\section*{Gilbert damping from the transverse response: the torque-correlation formula}

\subsection*{Statement}

Under the premises below, the uniform transverse spin susceptibility of a metallic ferromagnet has, up to a constant factor, the Landau--Lifshitz--Gilbert (LLG) form
\begin{equation}\label{eq:llg}
\chi(\omega)=\frac{m_s}{\omega_0-\omega-i\alpha\omega},
\end{equation}
with resonance frequency $\omega_0$ and damping constant
\begin{equation}\label{eq:tc}
\alpha=\frac{\pi}{m_sN}\sum_{\mathbf k}\sum_{n,m}
\bigl|\langle\mathbf kn|[s^-,H_{\rm so}]|\mathbf km\rangle\bigr|^2
\int d\varepsilon\,A_{\mathbf kn}(\varepsilon)A_{\mathbf km}(\varepsilon)
\left(-\frac{\partial f}{\partial\varepsilon}\right).
\end{equation}
For parallel bands with $\mathbf k$-independent squared torque elements and a constant density of states, in the wide-band limit, the intraband terms ($n=m$) are proportional to the electron lifetime $\tau$. Under the same conditions, the interband terms are proportional to $1/\tau$ when the band separation is large compared with the level width.

\paragraph{Conventions.}
We set $\hbar=1$ until Problem 6. The electron spin is $\mathbf s=\boldsymbol\sigma/2$, with $s^\pm=s_x\pm is_y$. The crystal has $N$ atoms, one per primitive cell, and $\mathbf k$ runs over $N$ points of the Brillouin zone. Angular brackets around an operator denote its thermal expectation value per atom, and $f$ is the Fermi function at temperature $T$. The majority spin points along $+z$, and $m_s=2\langle s_z\rangle$ is the spin moment per atom in Bohr magnetons. The susceptibility is defined by the response $\delta\langle s^+\rangle=\chi ue^{-i\omega t}$ to the perturbation $-(ue^{-i\omega t}s^-+\mathrm{h.c.})$.

The Kohn--Sham Hamiltonian is
\begin{equation}\label{eq:h}
h=h_0+V-Ds_z+H_{\rm so},\qquad D=\Delta+\omega_Z .
\end{equation}
The periodic part $h_0$ and the static scattering potential $V$ are independent of spin. The spin--orbit term $H_{\rm so}$ is periodic, $\Delta$ is the exchange splitting and $\omega_Z$ is the Zeeman energy. The Bloch states $|\mathbf kn\rangle$, of energy $\varepsilon_{\mathbf kn}$, diagonalise $h-V$ and so include the spin--orbit coupling.

\paragraph{Premises.}
\begin{enumerate}
\item The exchange--correlation field is adiabatic, uniform and follows the mean spin. It equals $-2I\langle\mathbf s\rangle\cdot\mathbf s$ with a constant $I$, so that $\Delta=Im_s$.
\item The $z$ axis is a fourfold axis of the crystal averaged over $V$.
\item The spin--orbit correction $K(\omega)$ defined in Problem 2 is kept to first order, with $|K|\ll m_sD$ and $|dK/d\omega|\ll m_s$. It is expanded to first order in $\omega$, with $\omega\ll D$ and $\omega\ll1/\tau$.
\item The average over $V$ of a product of two operators $\delta(\varepsilon-h)$ is replaced by the product of their averages (no vertex corrections). Each average is diagonal in the Bloch states, with the unit-normalised spectral function
\begin{equation}\label{eq:A}
A_{\mathbf kn}(\varepsilon)=\frac{1}{\pi}\,
\frac{\Gamma/2}{(\varepsilon-\varepsilon_{\mathbf kn})^2+\Gamma^2/4},
\qquad \Gamma=\frac1\tau .
\end{equation}
\end{enumerate}

\subsection*{Problem 1. The LLG susceptibility}

A spin has the energy $-\mathbf B\cdot\mathbf s$ in an effective field $\mathbf B$. The unit vector $\mathbf e$ along $\langle\mathbf s\rangle$ obeys the LLG equation
\begin{equation}
\dot{\mathbf e}=\mathbf e\times\mathbf B-\alpha\,\mathbf e\times\dot{\mathbf e}.
\end{equation}
Show that $B_z=\omega_0$ and a weak transverse field lead to Eq.~(\ref{eq:llg}), and find the decay time of free precession.

\paragraph{Solution.}
Put $e^+=e_x+ie_y$ and $B^+=B_x+iB_y$. To first order $e_z=1$, and $(\hat{\mathbf z}\times\mathbf v)^+=iv^+$ for any vector $\mathbf v$. Hence
\begin{equation}
\dot e^+=-i\omega_0e^++iB^+-i\alpha\dot e^+ .
\end{equation}
For the time dependence $e^{-i\omega t}$ this reads $(\omega_0-\omega-i\alpha\omega)e^+=B^+$. The transverse coupling is $-(B^+s^-+\mathrm{h.c.})/2$, so $B^+=2ue^{-i\omega t}$. With $\delta\langle s^+\rangle=m_se^+/2$, Eq.~(\ref{eq:llg}) follows. Its pole lies at $\omega_0(1-i\alpha)/(1+\alpha^2)$, so the amplitude of free precession decays with the time constant
\begin{equation}\label{eq:td}
t_d=\frac{1+\alpha^2}{\alpha\omega_0}.
\end{equation}

\subsection*{Problem 2. The Dyson equation in terms of the torque}

Let $|a\rangle$ be the eigenstates of $h$ for a given $V$, with energies $\varepsilon_a$ and occupations $f_a$. Define the torque operator $\mathcal T=[s^-,H_{\rm so}]$ and the function
\begin{equation}\label{eq:K}
K(\omega)=\langle[s^+,\mathcal T]\rangle+\frac1N\sum_{a,b}
\frac{(f_a-f_b)\,|\mathcal T_{ba}|^2}{\varepsilon_b-\varepsilon_a-\omega-i0}.
\end{equation}
Show that the interacting susceptibility obeys
\begin{equation}\label{eq:dyson}
\frac{m_s}{\chi}=\omega_Z-\omega-\frac{K/m_s}{1+K/[m_s(D-\omega)]}.
\end{equation}

\paragraph{Solution.}
A rotation by $\pi/2$ about $z$ reverses the sign of the response of $s^+$ to a field coupled to $s^+$. By premise 2 that response vanishes, and the two circular polarisations decouple. By premise 1 the induced spin adds $-I(\delta\langle s^+\rangle s^-+\mathrm{h.c.})$ to the perturbation. This gives the Dyson equation $\chi=\chi_s(1+I\chi)$, or $1/\chi=1/\chi_s-I$. The Kohn--Sham response is given by the Kubo formula,
\begin{equation}\label{eq:kubo}
\chi_s=\frac1N\sum_{a,b}\frac{(f_a-f_b)\,|s^-_{ba}|^2}{x-\omega-i0},
\qquad x=\varepsilon_b-\varepsilon_a .
\end{equation}

The operator $s^-$ commutes with $h_0$ and $V$, and $[s^-,s_z]=s^-$. Therefore $[s^-,h]=-Ds^-+\mathcal T$, whose matrix elements give
\begin{equation}\label{eq:ward}
\mathcal T_{ba}=(D-x)\,s^-_{ba}.
\end{equation}
Insert into Eq.~(\ref{eq:kubo}) the algebraic identity
\begin{equation}
\frac1{x-\omega}=\frac1{D-\omega}+\frac{D-x}{(D-\omega)^2}
+\frac{(D-x)^2}{(D-\omega)^2(x-\omega)} ,
\end{equation}
with $\omega$ standing for $\omega+i0$. The first term produces $\langle[s^+,s^-]\rangle=m_s$. By Eq.~(\ref{eq:ward}), the second produces the real constant $\langle[s^+,\mathcal T]\rangle$ and the third produces the sum in Eq.~(\ref{eq:K}). Thus
\begin{equation}
\chi_s=\frac{m_s}{D-\omega}+\frac{K(\omega)}{(D-\omega)^2}.
\end{equation}
Forming $m_s/\chi_s$ and subtracting $Im_s=\Delta$ gives Eq.~(\ref{eq:dyson}).

For $H_{\rm so}=0$ the function $K$ vanishes and $\chi=m_s/(\omega_Z-\omega)$. The kernel then moves the pole from $D$ to the Zeeman energy, and spin-independent scattering leaves it undamped.

\subsection*{Problem 3. Matching the pole}

Derive Eq.~(\ref{eq:tc}) by comparing Eq.~(\ref{eq:dyson}) with Eq.~(\ref{eq:llg}).

\paragraph{Solution.}
The imaginary part of Eq.~(\ref{eq:K}) can be written as a trace over one-electron states,
\begin{equation}\label{eq:imK}
\mathrm{Im}\,K=\frac\pi N\int d\varepsilon\,[f(\varepsilon)-f(\varepsilon+\omega)]\,
\mathrm{Tr}\bigl[\mathcal T^\dagger\delta(\varepsilon+\omega-h)\,
\mathcal T\,\delta(\varepsilon-h)\bigr].
\end{equation}
Its average over $V$ vanishes at $\omega=0$. We therefore write the averaged function as $K=K_0+(K_1+iK_2)\omega$ with real coefficients. By premise 3,
\begin{equation}
\frac{m_s}{\chi}=\omega_Z-\frac{K_0}{m_s}-Z\omega-i\frac{K_2}{m_s}\omega,
\qquad Z=1+\frac{K_1}{m_s}.
\end{equation}
This is Eq.~(\ref{eq:llg}) with the constant factor $1/Z$, with $\omega_0=(\omega_Z-K_0/m_s)/Z$ and with $\alpha=K_2/(m_sZ)$. To first order in $K$,
\begin{equation}
\alpha=\frac{K_2}{m_s}=\frac1{m_s}\lim_{\omega\to0}\frac{\mathrm{Im}\,K(\omega)}{\omega}.
\end{equation}

Premise 4 replaces each $\delta(\varepsilon-h)$ in Eq.~(\ref{eq:imK}) by $\sum_{\mathbf kn}|\mathbf kn\rangle A_{\mathbf kn}(\varepsilon)\langle\mathbf kn|$. The torque is periodic and conserves $\mathbf k$, so the trace becomes
\begin{equation}
\sum_{\mathbf k}\sum_{n,m}|\langle\mathbf kn|\mathcal T|\mathbf km\rangle|^2
A_{\mathbf kn}(\varepsilon+\omega)A_{\mathbf km}(\varepsilon).
\end{equation}
Since $[f(\varepsilon)-f(\varepsilon+\omega)]/\omega\to-\partial f/\partial\varepsilon$, Eq.~(\ref{eq:tc}) follows. Each of its terms is non-negative, so $\alpha\ge0$.

\subsection*{Problem 4. Dependence on the lifetime}

Take parallel bands $\varepsilon_{\mathbf kn}=\epsilon_{\mathbf k}+E_n$ with squared torque elements $|\mathcal T_{nm}|^2$ independent of $\mathbf k$. Let $\epsilon_{\mathbf k}$ have a constant density of states $\rho$ per atom around the Fermi level. Take the wide-band limit, in which this range is large compared with $\Gamma$, $k_BT$ and the separations $E_{nm}=E_n-E_m$. Show that
\begin{equation}\label{eq:par}
\alpha=\frac{\rho}{m_s}\sum_{n,m}|\mathcal T_{nm}|^2\,
\frac{\Gamma}{E_{nm}^2+\Gamma^2}.
\end{equation}

\paragraph{Solution.}
Replace $N^{-1}\sum_{\mathbf k}$ by $\rho\int d\epsilon_{\mathbf k}$ and do this integral first. It is a convolution of two Lorentzians. The Fourier transform of each has the modulus $e^{-\Gamma|t|/2}$, and the product $e^{-\Gamma|t|}$ belongs to a Lorentzian of twice the width:
\begin{equation}
\int d\epsilon_{\mathbf k}\,A_{\mathbf kn}(\varepsilon)A_{\mathbf km}(\varepsilon)
=\frac1\pi\,\frac{\Gamma}{E_{nm}^2+\Gamma^2}.
\end{equation}
The result is independent of $\varepsilon$, and $-\partial f/\partial\varepsilon$ integrates to one. This proves Eq.~(\ref{eq:par}).

An intraband term equals $\rho|\mathcal T_{nn}|^2\tau/m_s$. An interband term tends to $\rho|\mathcal T_{nm}|^2/(m_sE_{nm}^2\tau)$ for $\Gamma\ll|E_{nm}|$. It peaks at $\Gamma=|E_{nm}|$ and becomes proportional to $\tau$ for $\Gamma\gg|E_{nm}|$.

\subsection*{Problem 5. A cubic model with an orbital doublet}

Divide the zone into eight octants and assign to each its cube diagonal $\mathbf d=(\pm1,\pm1,\pm1)/\sqrt3$. With Pauli matrices $\eta_x,\eta_z$ acting on two orbitals, take
\begin{equation}
h_{\mathbf k}=\epsilon_{\mathbf k}+\frac w2\,\eta_x-Ds_z+\xi\,\eta_z\,\mathbf d\cdot\mathbf s .
\end{equation}
Here $w>0$ is an orbital splitting, and the last term is $H_{\rm so}$. The doublet of each spin crosses the Fermi level with the density of states $\rho$ per band of Problem 4. The moment $m_s$, to which all occupied states contribute, is a separate input. Find $\alpha(\Gamma)$ in the limit $D\gg w,\xi,\Gamma$ and locate its extrema.

\paragraph{Solution.}
From $[s^-,s_z]=s^-$ and $[s^-,s^+]=-2s_z$,
\begin{equation}
\mathcal T=\xi\,\eta_z\,(d_zs^--d^-s_z),\qquad d^-=d_x-id_y .
\end{equation}
In the stated limit the bands have definite spin $s_z=\sigma/2$, with $\sigma=\pm1$. The term in $s^-$ connects levels separated by $D$ and drops out, because the overlap of their spectral functions tends to zero.

For each spin the orbital Hamiltonian is $(w\eta_x+\sigma\xi d_z\eta_z)/2$. Its two levels are separated by
\begin{equation}
E=\sqrt{w^2+\kappa^2},\qquad \kappa=\xi/\sqrt3 .
\end{equation}
In its eigenbasis the squared diagonal elements of $\eta_z$ are $\kappa^2/E^2$. Since $\eta_z^2=1$, the squared off-diagonal elements are $w^2/E^2$. The squared prefactor of $\eta_z$ in the spin-conserving torque is $\xi^2|d^-|^2/4=\kappa^2/2$ in every octant. The two spins supply four diagonal and four off-diagonal elements, so Eq.~(\ref{eq:par}) gives
\begin{equation}\label{eq:parts}
\alpha_{\rm intra}=\frac{2\rho\kappa^4}{m_sE^2\,\Gamma},\qquad
\alpha_{\rm inter}=\frac{2\rho\kappa^2w^2}{m_sE^2}\,\frac{\Gamma}{E^2+\Gamma^2}.
\end{equation}
For $\xi\ll w$ the first is of fourth order in $\xi$ and the second of second order. Their sum is
\begin{equation}\label{eq:sum}
\alpha=\frac{2\rho\kappa^2}{m_s}\,\frac{\kappa^2+\Gamma^2}{\Gamma\,(E^2+\Gamma^2)},
\end{equation}
with the logarithmic derivative
\begin{equation}
\frac{d\ln\alpha}{d\Gamma}=
-\frac{\Gamma^4-(w^2-2\kappa^2)\Gamma^2+\kappa^2E^2}
{\Gamma(\kappa^2+\Gamma^2)(E^2+\Gamma^2)} .
\end{equation}
For $w^2>8\kappa^2$ the numerator has two positive zeros,
\begin{equation}\label{eq:ext}
\Gamma_\pm^2=\frac12\left(w^2-2\kappa^2\pm w\sqrt{w^2-8\kappa^2}\right).
\end{equation}
The damping then falls to a local minimum at $\Gamma_-$, rises to a local maximum at $\Gamma_+$ and falls again. For $w^2\le8\kappa^2$ it decreases monotonically.

\subsection*{Problem 6. Body-centred cubic iron versus temperature}

Apply Problem 5 to bcc Fe magnetised along $[001]$. Use the compiled spin moment of 2.13 $\mu_B$ per atom (Ekholm 2018) and the compiled Debye temperature $\Theta=$ 470 K (Wikipedia). The assumed model parameters are $\xi=$ 60 meV, $w=$ 200 meV and $\rho=$ 0.5 eV$^{-1}$ per atom and band. Hold these and $m_s$ fixed as the temperature changes.

Treat the thermal displacements of a Debye lattice as a frozen part of $V$, and assume that they add to $\Gamma$ in proportion to their mean square. Find $\alpha$ from 20 K to 500 K and the temperature of its minimum. Find also the decay time at 300 K of a resonance at $\omega_0/2\pi=$ 10 GHz.

\paragraph{Solution.}
The Debye mode density is proportional to $\nu^2$ for mode energies $\nu$ up to $k_B\Theta$. A harmonic mode contributes a thermal mean-square displacement proportional to its Bose occupation divided by $\nu$. With $v=\nu/k_B\Theta$, the width is therefore
\begin{equation}\label{eq:width}
\Gamma(T)=\frac\hbar\tau=\Gamma_0+\Gamma_1\int_0^1\frac{v\,dv}{e^{v\Theta/T}-1}.
\end{equation}
We assume a residual width $\Gamma_0=$ 5 meV and a coupling scale $\Gamma_1=$ 100 meV. The following results rest on the assumed parameters and belong to the model. The Fermi function has dropped out of Eq.~(\ref{eq:par}), so the temperature acts through $\Gamma(T)$. With $\kappa=$ 34.6 meV and $E=$ 203 meV, Eqs.~(\ref{eq:parts}) and (\ref{eq:width}) give these values.

\begin{center}
\begin{tabular}{rrrrrr}
\hline
$T$ (K) & $\Gamma$ (meV) & $\tau$ (fs) & $10^3\alpha_{\rm intra}$ & $10^3\alpha_{\rm inter}$ & $10^3\alpha$\\
\hline
20 & 5.30 & 124 & 3.097 & 0.070 & 3.168\\
100 & 12.2 & 53.9 & 1.344 & 0.162 & 1.505\\
200 & 28.8 & 22.9 & 0.571 & 0.374 & 0.945\\
300 & 48.1 & 13.7 & 0.341 & 0.604 & 0.946\\
500 & 89.0 & 7.40 & 0.184 & 0.991 & 1.175\\
\hline
\end{tabular}
\end{center}

The intraband part is the larger one up to 200 K, and the interband part is the larger one from 300 K upward. At the given resonance frequency, $\hbar\omega_0$ is 0.78 percent of the smallest width in the table, which meets the condition $\omega\ll1/\tau$ of premise 3. At 300 K, Eq.~(\ref{eq:td}) gives $t_d=$ 16.8 ns.

The parameters satisfy $w^2>8\kappa^2$, and Eq.~(\ref{eq:ext}) gives $\Gamma_-=$ 36.9 meV and $\Gamma_+=$ 190 meV. The width (\ref{eq:width}) increases monotonically with $T$. It passes $\Gamma_-$ at 243 K and stays below $\Gamma_+$ up to 500 K. By Eq.~(\ref{eq:sum}), the damping of the iron model therefore falls on warming to the minimum $10^3\alpha=$ 0.919 at 243 K, and rises from there to the end of the range.

The minimum at $\Gamma_-$ lies close to where the falling intraband part crosses the rising interband part, as the plot of Eqs.~(\ref{eq:parts}) and (\ref{eq:sum}) against $\Gamma$ shows for fixed $\xi=$ 60 meV, $w=$ 200 meV, $\rho=$ 0.5 eV$^{-1}$ and $m_s=$ 2.13. The points mark the five tabulated temperatures, from 20 K on the left to 500 K on the right. At larger widths the sum passes its maximum at $\Gamma_+$, near the interband peak at $\Gamma=E$, and for $\Gamma\gg E$ both parts fall as $1/\Gamma$.

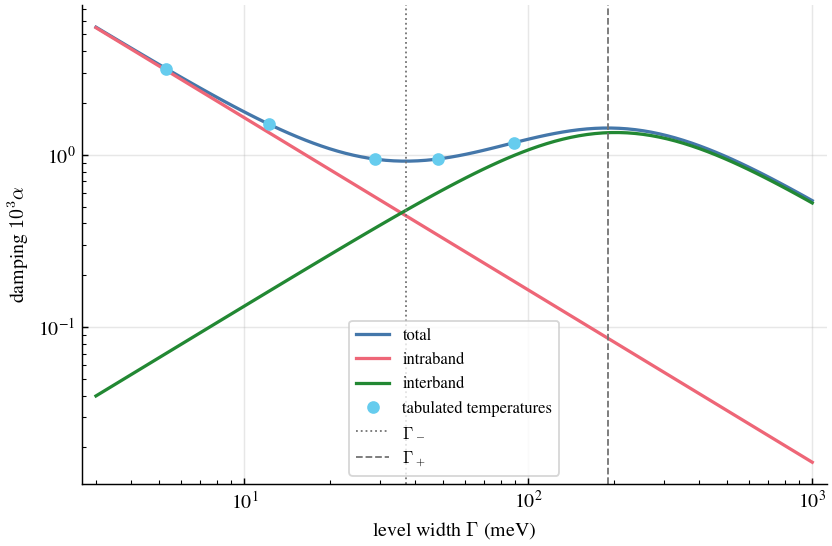

